# Which end of a tin solder joint collects the antimony when the joint is hotter on one side?

**Question.** I am modelling a Sn solder joint that contains a little dissolved Sb. One end is held at 400 K and the other is 20 K hotter. No current flows, there is no stress gradient, and no Sb enters or leaves. I was told that the steady state obeys

$$\frac{c_1}{c_2}=\exp\!\left[\frac{Q^*}{k}\left(\frac1{T_1}-\frac1{T_2}\right)\right],$$

where $Q^*$ is the heat of transport. Where does this come from, and which end is enriched? Do the diffusivity and the shape of the temperature profile matter? I would also like a derivation that does not rest on irreversible thermodynamics.

---

**Answer.** For $Q^*>0$ the cold end is enriched. Neither the diffusivity nor the shape of the profile enters the ratio. Below are two derivations, one from the flux laws of a continuum and one from counting atomic jumps.

## Conventions

- End 1 is cold and end 2 is hot, so $T_1<T_2$. The coordinate $x$ runs from end 1 to end 2.
- $c$ is the fraction of lattice sites occupied by solute, with $c\ll1$.
- $J$ is the solute flux relative to the host lattice, positive towards larger $x$.
- $Q^*$ is the heat carried per solute atom at uniform temperature, $J_q=Q^*J$. The heat flux $J_q$ leaves out the partial enthalpy that the atoms carry with them. $Q^*$ is taken as constant.

In a steady state $J$ is the same at every $x$. Since no solute crosses the ends, $J=0$ throughout.

## Derivation 1: linear flux laws

Let the solute be the one species that moves relative to the lattice. With no electric or stress force, the rate of entropy production per volume is

$$\sigma=J_q\,\frac{d}{dx}\!\left(\frac1T\right)-\frac{J}{T}\left(\frac{d\mu}{dx}\right)_T .$$

Here $\mu$ is the chemical potential of the solute, and the subscript means that only its change with composition is counted. Each flux is taken to be linear in the two forces:

$$J=-\frac{L_{11}}{T}\left(\frac{d\mu}{dx}\right)_T+L_{1q}\frac{d}{dx}\!\left(\frac1T\right),$$

$$J_q=-\frac{L_{q1}}{T}\left(\frac{d\mu}{dx}\right)_T+L_{qq}\frac{d}{dx}\!\left(\frac1T\right).$$

At uniform temperature the second term of each line vanishes, and $J_q/J=L_{q1}/L_{11}$. By definition this ratio is $Q^*$. Onsager reciprocity, $L_{1q}=L_{q1}$, then gives $L_{1q}=Q^*L_{11}$. With $d(1/T)/dx=-T^{-2}\,dT/dx$,

$$J=-\frac{L_{11}}{T}\left[\left(\frac{d\mu}{dx}\right)_T+\frac{Q^*}{T}\frac{dT}{dx}\right].$$

For a dilute solute $\mu=\mu_0(T)+kT\ln c$, so

$$\left(\frac{d\mu}{dx}\right)_T=\frac{kT}{c}\frac{dc}{dx}.$$

At uniform temperature the flux must reduce to Fick's law, $J=-nD\,dc/dx$, with $n$ the number of lattice sites per volume and $D$ the diffusivity. This fixes $L_{11}=nDc/k$, and therefore

$$J=-nD\left[\frac{dc}{dx}+\frac{Q^*c}{kT^2}\frac{dT}{dx}\right].$$

Now set $J=0$. Because $nD>0$, the bracket must vanish:

$$\frac{d\ln c}{dx}=-\frac{Q^*}{kT^2}\frac{dT}{dx}=\frac{d}{dx}\!\left(\frac{Q^*}{kT}\right).$$

Hence $\ln c-Q^*/(kT)$ has the same value at every $x$. Equating its values at the two ends gives

$$\ln\frac{c_1}{c_2}=\frac{Q^*}{k}\left(\frac1{T_1}-\frac1{T_2}\right),$$

which is the stated result. The diffusivity dropped out when the bracket was set to zero. The profile dropped out because the right-hand side is a total derivative.

## Derivation 2: balancing jumps between planes

Replace the joint by lattice planes $i=0,1,\dots,N$ with temperatures $T_i$, where $T_0=T_1^{\text{end}}$ is the cold end and $T_N=T_2^{\text{end}}$ the hot end. Let $p_i$ be the solute fraction on plane $i$. All planes have equally many sites, and solute atoms jump independently between neighbouring planes.

**The jump rates.** A jump needs an activation energy, which the atom collects in three shares: $H_o$ from the plane it leaves, $H_m$ from the region midway, and $H_d$ from the plane it enters. Each share comes with the Boltzmann factor of the place that supplies it. With $T_m$ the temperature midway between planes $i$ and $i+1$,

$$\Gamma_{i\to i+1}=\nu\exp\!\left[-\frac{H_o}{kT_i}-\frac{H_m}{kT_m}-\frac{H_d}{kT_{i+1}}\right],$$

$$\Gamma_{i+1\to i}=\nu\exp\!\left[-\frac{H_o}{kT_{i+1}}-\frac{H_m}{kT_m}-\frac{H_d}{kT_i}\right].$$

The prefactor $\nu$ is the same for both directions.

**The heat of transport.** Consider a jump $i\to i+1$ at uniform temperature. It takes $H_o$ from plane $i$ and $H_d$ from plane $i+1$. The energy is released again when the atom settles. Take the release to be the time reverse of the collection for the opposite jump. That opposite jump collects $H_o$ from plane $i+1$ and $H_d$ from plane $i$, so these are the amounts given back there. Plane $i$ has then lost $H_o-H_d$, plane $i+1$ has gained the same amount, and the midway region is unchanged. The heat carried per atom is

$$Q^*=H_o-H_d .$$

**The balance.** Plane 0 exchanges solute with plane 1 alone, so its steady state requires $p_0\Gamma_{0\to1}=p_1\Gamma_{1\to0}$. With that exchange balanced, the steady state of plane 1 requires its exchange with plane 2 to balance as well, and so on along the chain. For each pair,

$$\frac{p_i}{p_{i+1}}=\frac{\Gamma_{i+1\to i}}{\Gamma_{i\to i+1}}
=\exp\!\left[\frac{H_o-H_d}{k}\left(\frac1{T_i}-\frac1{T_{i+1}}\right)\right].$$

The share $H_m$ and the prefactor cancel. Multiplying the ratios from $i=0$ to $N-1$ cancels every intermediate fraction on the left and every intermediate temperature on the right:

$$\frac{p_0}{p_N}=\exp\!\left[\frac{Q^*}{k}\left(\frac1{T_0}-\frac1{T_N}\right)\right].$$

With $p_0=c_1$ and $p_N=c_2$ this is the same result. It also shows the reason for the sign. If $H_o>H_d$, the temperature of the plane being left matters more than that of the plane being entered. The jump from hot to cold is then the faster one, and the cold plane must hold more solute to balance it.

## Numbers for your joint

I assume $Q^*=$ 0.2 eV. This is a parameter of the model, not a measured value for Sb in Sn, so the figures below belong to the model. With ends at 400 K and 420 K,

$$\ln\frac{c_1}{c_2}=\frac{Q^*(T_2-T_1)}{kT_1T_2}$$

equals 0.276, and $c_1/c_2=$ 1.318. The cold end holds 31.8 percent more Sb than the hot end. Reversing the sign of $Q^*$ inverts the ratio.

The heat of transport $Q^*$ is varied through zero in the plot of $c_1/c_2$, with the cold end fixed at 400 K and the hot end 10, 20 or 40 K above it. All three curves cross at $Q^*=0$, where the ends hold equal fractions; the cold end is enriched to the right of this point and the hot end to the left. A larger temperature difference strengthens the enrichment but does not change which end is enriched.

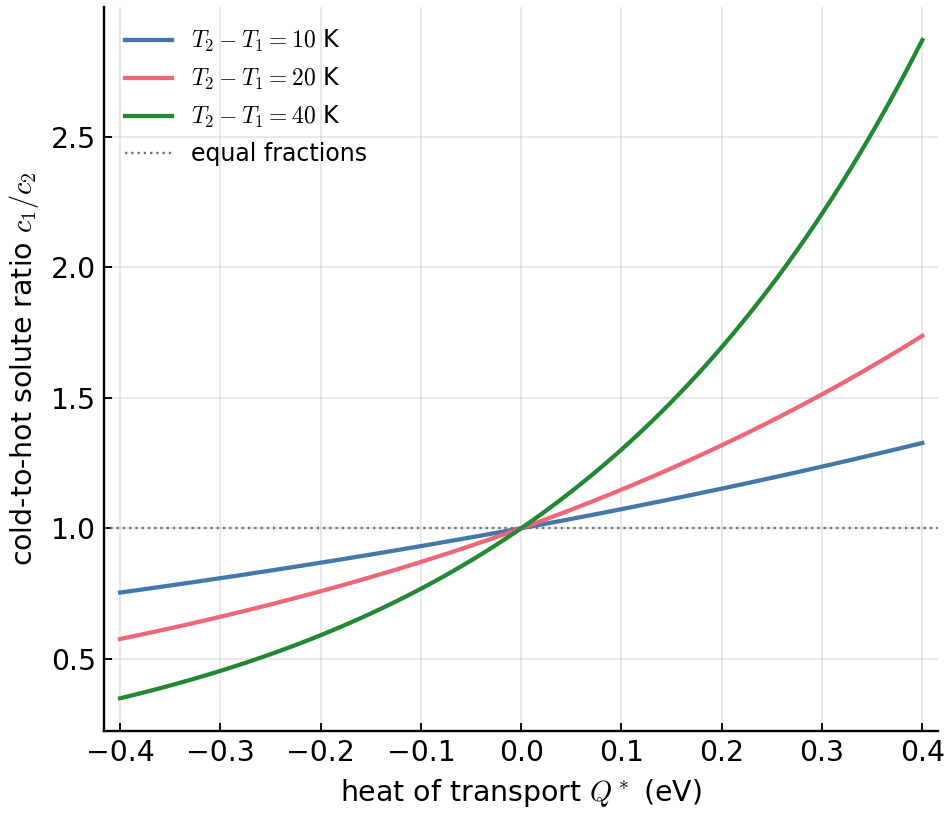

The jump model can be checked without the telescoping product. Take eleven planes with equal temperature steps and assumed shares $H_o=$ 0.35 eV, $H_m=$ 0.2 eV and $H_d=$ 0.15 eV. Solving the steady-state equations of all planes together gives $p_0/p_{10}=$ 1.318.

For a linear temperature profile, uniform cross-section and site density, and an assumed mean site fraction of 0.5 percent, the cold end has 0.574 percent and the hot end 0.435 percent.

## What each route assumes

**Both routes** assume a steady state with closed ends, a dilute solute, constant $Q^*$, and no electric or stress force.

**Derivation 1** further assumes:

- local equilibrium, so that $T$ and $\mu$ are defined at each $x$;
- fluxes linear in the forces;
- Onsager reciprocity, which turns the heat carried by a solute flux into the solute flux driven by a temperature gradient.

It needs no picture of the jump. If $Q^*$ varies with temperature, the same zero-flux equation gives $\ln(c_1/c_2)=\int_{T_1}^{T_2}Q^*(T)/(kT^2)\,dT$.

**Derivation 2** further assumes:

- independent jumps between neighbouring planes;
- an activation energy collected in fixed shares, each with its local Boltzmann factor;
- equal prefactors for a jump and its reverse;
- energy release that is the time reverse of energy collection, which identifies $H_o-H_d$ with $Q^*$.

It uses neither linear flux laws nor a chemical potential.